## Work-function error from a straight-line fit to an oxide with bulk charge

The effective work function of a gate electrode can be extracted from the flat-band voltage $V_{FB}$ of capacitors that differ in oxide thickness $t$. If all oxide charge sits at the interface with the semiconductor, $V_{FB}$ is linear in $t$, and its intercept at $t=0$ gives the work function. A uniform charge in the bulk of the oxide adds a term in $t^2$. A straight line fitted over thicknesses from $a$ to $b$ then has a wrong intercept. This section derives the error,

$$
\Delta V=\frac{\rho\,(a^2+4ab+b^2)}{12\,\varepsilon},
$$

where $\Delta V$ is the fitted intercept minus the true one, $\rho$ is the charge density with its sign, and $\varepsilon$ is the absolute permittivity of the oxide.

### Premises and conventions

1. The stack is one-dimensional: gate, a single oxide, semiconductor. The coordinate $x$ runs from the gate interface at $x=0$ to the semiconductor interface at $x=t$.
2. The oxide has a uniform permittivity $\varepsilon$ that does not depend on the field. It holds a uniform charge density $\rho$.
3. A sheet charge $Q_i$ per area lies at $x=t$. It is the charge present at flat band.
4. The values of $\varepsilon$, $\rho$, $Q_i$ and of both work functions are the same for all thicknesses in the set.
5. The gate voltage $V_G$ is the voltage of the gate relative to the semiconductor. The elementary charge $q$ is positive, and an electron has charge $-q$.
6. At flat band the field in the semiconductor is zero, and its bands are flat up to the interface.
7. The thicknesses $0\le a<b$ are known without error, the voltages follow the model without noise, and each thickness interval of equal length has equal weight in the fit.

Both work functions are measured from one reference level of the oxide, which follows the electrostatic potential $\psi(x)$:

$$
E_{\rm ref}(x)=E_0-q\psi(x).
$$

The effective work function $\Phi_{\rm eff}$ of the gate is the distance from the gate Fermi level up to $E_{\rm ref}(0)$, taken just inside the oxide. A dipole at the gate interface is thereby included in $\Phi_{\rm eff}$. Likewise, $\Phi_s$ is the distance from the semiconductor Fermi level up to $E_{\rm ref}(t)$ at flat band, and it is taken as known.

### The flat-band voltage

A positive gate voltage lowers the gate Fermi level relative to that of the semiconductor:

$$
qV_G=E_{F,s}-E_{F,g}.
$$

At flat band, the definitions of the work functions give

$$
E_{F,g}=E_{\rm ref}(0)-\Phi_{\rm eff},\qquad
E_{F,s}=E_{\rm ref}(t)-\Phi_s .
$$

Subtracting, and using $E_{\rm ref}(t)-E_{\rm ref}(0)=q[\psi(0)-\psi(t)]$, we obtain

$$
V_{FB}=V_0+\psi(0)-\psi(t),\qquad
V_0=\frac{\Phi_{\rm eff}-\Phi_s}{q}.
$$

The potential drop across the oxide follows from Gauss's law. Let $D$ be the electric displacement along $+x$. In the semiconductor $D=0$ at flat band. Across the sheet charge, $D$ rises by $Q_i$ in the direction of $+x$, so just inside the oxide

$$
D(t^-)=-Q_i .
$$

Within the oxide $dD/dx=\rho$. Integration from $x$ to $t$ gives

$$
D(x)=-Q_i-\rho\,(t-x).
$$

The field is $D/\varepsilon=-d\psi/dx$, and therefore

$$
\psi(0)-\psi(t)=\frac1\varepsilon\int_0^t D(x)\,dx
=-\frac{Q_i t}{\varepsilon}-\frac{\rho t^2}{2\varepsilon}.
$$

The flat-band voltage is thus a parabola in the thickness:

$$
V_{FB}(t)=V_0+st+\kappa t^2,\qquad
s=-\frac{Q_i}{\varepsilon},\qquad
\kappa=-\frac{\rho}{2\varepsilon}.
$$

Its value at $t=0$ is $V_0$, the quantity that contains the effective work function. Negative bulk charge makes $\kappa$ positive, so the parabola then curves upward.

### The least-squares line

The line $\alpha+\beta t$ is chosen to minimise the mean square residual

$$
S(\alpha,\beta)=\left\langle\left[V_{FB}(t)-\alpha-\beta t\right]^2\right\rangle,
\qquad
\langle f\rangle=\frac1{b-a}\int_a^b f(t)\,dt .
$$

It is convenient to measure thickness from the middle of the window:

$$
m=\frac{a+b}{2},\qquad w=b-a,\qquad u=t-m .
$$

Since $t^2=m^2+2mu+u^2$, the residual becomes

$$
V_{FB}-\alpha-\beta t=\kappa u^2+Bu+A,
$$

with

$$
B=s+2\kappa m-\beta,\qquad
A=V_0+sm+\kappa m^2-\alpha-\beta m .
$$

The window is symmetric about $u=0$, so $\langle u\rangle=\langle u^3\rangle=0$. Write $\mu_2=\langle u^2\rangle$ and $\mu_4=\langle u^4\rangle$. Squaring the residual and averaging gives

$$
\begin{aligned}
S&=\kappa^2\mu_4+B^2\mu_2+A^2+2\kappa A\mu_2\\
&=\kappa^2(\mu_4-\mu_2^2)+\mu_2B^2+(A+\kappa\mu_2)^2 .
\end{aligned}
$$

The first term does not depend on the line. The other two are non-negative, and $\mu_2>0$. The pair $(\alpha,\beta)$ fixes $(B,A)$ and is fixed by it, so the unique minimum lies at

$$
B=0,\qquad A=-\kappa\mu_2 .
$$

The first condition gives the slope, $\beta=s+2\kappa m$. Inserting it in the second gives

$$
\alpha=V_0+sm+\kappa m^2+\kappa\mu_2-(s+2\kappa m)m
=V_0-\kappa\,(m^2-\mu_2).
$$

The interface charge has dropped out of the intercept error. With $\kappa=-\rho/(2\varepsilon)$,

$$
\Delta V=\alpha-V_0=\frac{\rho}{2\varepsilon}\,(m^2-\mu_2).
$$

For the uniform spread of thicknesses,

$$
\mu_2=\frac1w\int_{-w/2}^{w/2}u^2\,du=\frac{w^2}{12},
$$

and hence

$$
m^2-\mu_2=\frac{3(a+b)^2-(b-a)^2}{12}
=\frac{a^2+4ab+b^2}{6}.
$$

This yields the result

$$
\boxed{\;\Delta V=\frac{\rho\,(a^2+4ab+b^2)}{12\,\varepsilon}\;}
$$

Since $\Phi_s$ is known, the extracted work function is $\Phi_{\rm fit}=q\alpha+\Phi_s$. Its error is

$$
\Phi_{\rm fit}-\Phi_{\rm eff}=q\,\Delta V .
$$

The polynomial $a^2+4ab+b^2$ is positive for $0\le a<b$. The error therefore has the sign of $\rho$: negative bulk charge makes the extracted work function too small.

### A geometric check

The residual of the best line is $\kappa(u^2-\mu_2)$. It vanishes at two thicknesses inside the window,

$$
t_{1,2}=m\mp\frac{w}{2\sqrt3}.
$$

The fitted line is thus the chord of the parabola through $t_1$ and $t_2$. The chord of $t^2$ through these points is $(t_1+t_2)t-t_1t_2$, with intercept $-t_1t_2$. Multiplication by $\kappa$ gives

$$
\Delta V=-\kappa t_1t_2=\frac{\rho\,t_1t_2}{2\varepsilon},\qquad
t_1t_2=m^2-\frac{w^2}{12},
$$

in agreement with the boxed result.

Two limits show how the window enters. For $b\to a$ the chord becomes the tangent at $a$, and $\Delta V\to\rho a^2/(2\varepsilon)$. For $a\to0$ the error tends to $\rho b^2/(12\varepsilon)$, which is not zero. Extending the set down to vanishing thickness at fixed $b$ therefore reduces the error but does not remove it.

### What the slope and the residual reveal

If the slope is read as if all charge were at the semiconductor interface, the apparent sheet charge is

$$
Q_{\rm app}=-\varepsilon\beta=Q_i+\frac{\rho(a+b)}{2}.
$$

It contains the bulk charge of a film of mean thickness. When $Q_i$ and $\rho$ have opposite signs, $Q_{\rm app}$ can have the opposite sign to $Q_i$.

The residual that remains at the minimum follows from the first term of $S$. With

$$
\mu_4=\frac1w\int_{-w/2}^{w/2}u^4\,du=\frac{w^4}{80},\qquad
\mu_4-\mu_2^2=\frac{w^4}{80}-\frac{w^4}{144}=\frac{w^4}{180},
$$

the root-mean-square residual is

$$
r=|\kappa|\frac{w^2}{\sqrt{180}}=\frac{|\rho|\,(b-a)^2}{12\sqrt5\,\varepsilon}.
$$

Comparison with the intercept error gives a ratio that depends on the window alone:

$$
\frac{|\Delta V|}{r}=\sqrt5\;\frac{a^2+4ab+b^2}{(b-a)^2}.
$$

Because $a^2+4ab+b^2\ge(b-a)^2$, the intercept error is at least $\sqrt5$ times the root-mean-square residual. A small residual thus does not by itself imply an equally small error in the work function.

Under the same premises, a fit with an added term in $t^2$ removes the error. The model voltage then belongs to the family of fitted functions, so the minimum residual is zero. A polynomial of second degree that vanishes throughout the window has zero coefficients, so the fitted constant must equal $V_0$.

### A finite set of equally spaced films

Let the set consist of $N\ge2$ films with equal weights and thicknesses

$$
t_j=a+\frac{jw}{N-1},\qquad j=0,1,\ldots,N-1 .
$$

The average is now a sum over films divided by $N$. The set is still symmetric about $m$, so the derivation holds up to $\Delta V=\rho(m^2-\mu_2)/(2\varepsilon)$, and only $\mu_2$ changes. From

$$
\begin{aligned}
\sum_{j=0}^{N-1}\left(j-\frac{N-1}{2}\right)^2
&=\frac{(N-1)N(2N-1)}{6}-\frac{N(N-1)^2}{4}\\
&=\frac{N(N^2-1)}{12}
\end{aligned}
$$

and the spacing $w/(N-1)$ follows

$$
\mu_2^{(N)}=\frac{w^2}{12}\,\frac{N+1}{N-1},
\qquad
\Delta V_N=\frac{\rho}{2\varepsilon}
\left[\frac{(a+b)^2}{4}-\frac{(b-a)^2}{12}\,\frac{N+1}{N-1}\right].
$$

For $N\to\infty$ this becomes the boxed result. The slope $\beta=s+2\kappa m$ does not contain $\mu_2$ and is the same for both sets.

### Numerical illustration: Al₂O₃ with negative bulk charge

Consider model films of corundum, Al₂O₃, with the crystal $c$ axis normal to the film and thicknesses from $a=$ 5 nm to $b=$ 30 nm. The field lies along $c$, so the relevant relative permittivity is the static value parallel to $c$, 11.614 (compiled value, Stokey 2021). The films are assigned this bulk value.

The remaining parameters are assumed:

- The bulk charge is negative, $\rho=-qn_b$, with an assumed number density $n_b=$ 10¹⁸ cm⁻³.
- The interface charge is positive, $Q_i=qn_i$, with an assumed $n_i=$ 5 × 10¹¹ cm⁻².
- The assumed work functions are $\Phi_{\rm eff}=$ 4.8 eV and $\Phi_s=$ 4.3 eV.

The window enters through $a^2+4ab+b^2=$ 1525 nm². For a uniform spread of thicknesses, the boxed result gives

$$
\Delta V=-\frac{q n_b\,(a^2+4ab+b^2)}{12\,\varepsilon},
$$

which equals −0.198 V. For six films at equal spacing, 5 nm apart, the finite-set formula gives −0.182 V. The table compares the model's true values with those read from the fitted lines.

| Quantity | True value | Fit, uniform spread | Fit, six films |
|---|---|---|---|
| Intercept (V) | 0.500 | 0.302 | 0.318 |
| Effective work function (eV) | 4.8 | 4.60 | 4.62 |
| Interface charge divided by $q$ (cm⁻²) | 5 × 10¹¹ | −1.25 × 10¹² | −1.25 × 10¹² |

For the uniform spread, the root-mean-square residual is 36.3 mV, and the intercept error is 5.46 times as large. The line also assigns a negative charge to an interface whose charge in the model is positive. With the assumed charge density, the straight-line fit over the uniform spread places the effective work function 0.198 eV below its true value.

Oxide thickness $t$ is the varied parameter in the figure, which shows the model's flat-band voltage and the line fitted over the uniform spread from $a=$ 5 nm to $b=$ 30 nm. The charge densities are fixed at $n_b=$ 10¹⁸ cm⁻³ and $n_i=$ 5 × 10¹¹ cm⁻², the relative permittivity at 11.614, and the work functions at $\Phi_{\rm eff}=$ 4.8 eV and $\Phi_s=$ 4.3 eV. The line crosses the parabola twice inside the window, but at $t=0$ it reaches 0.302 V instead of the true 0.500 V.

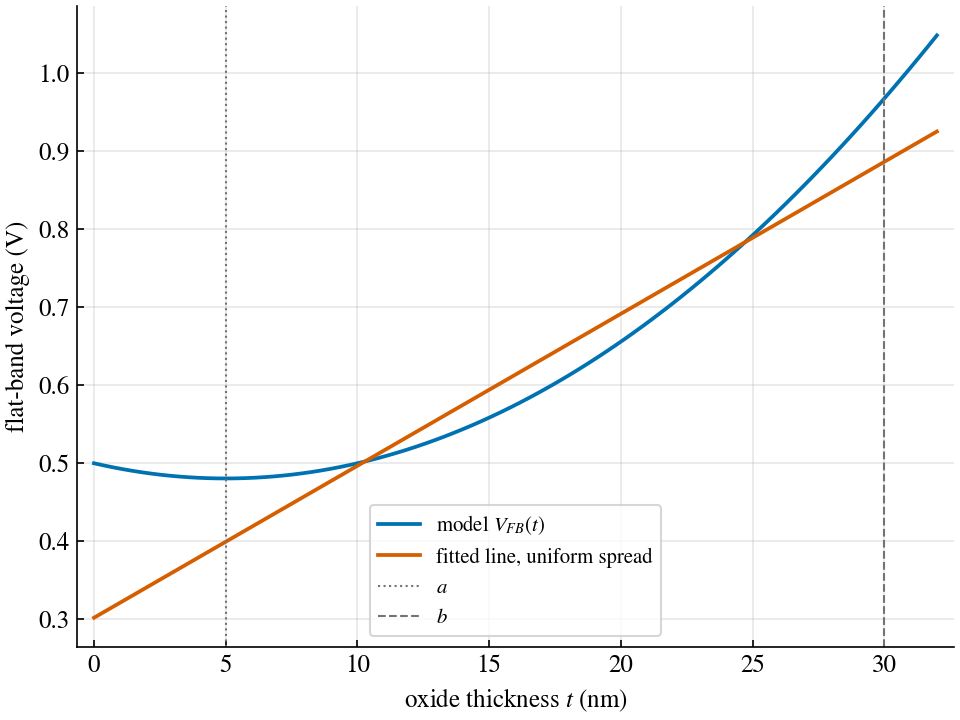

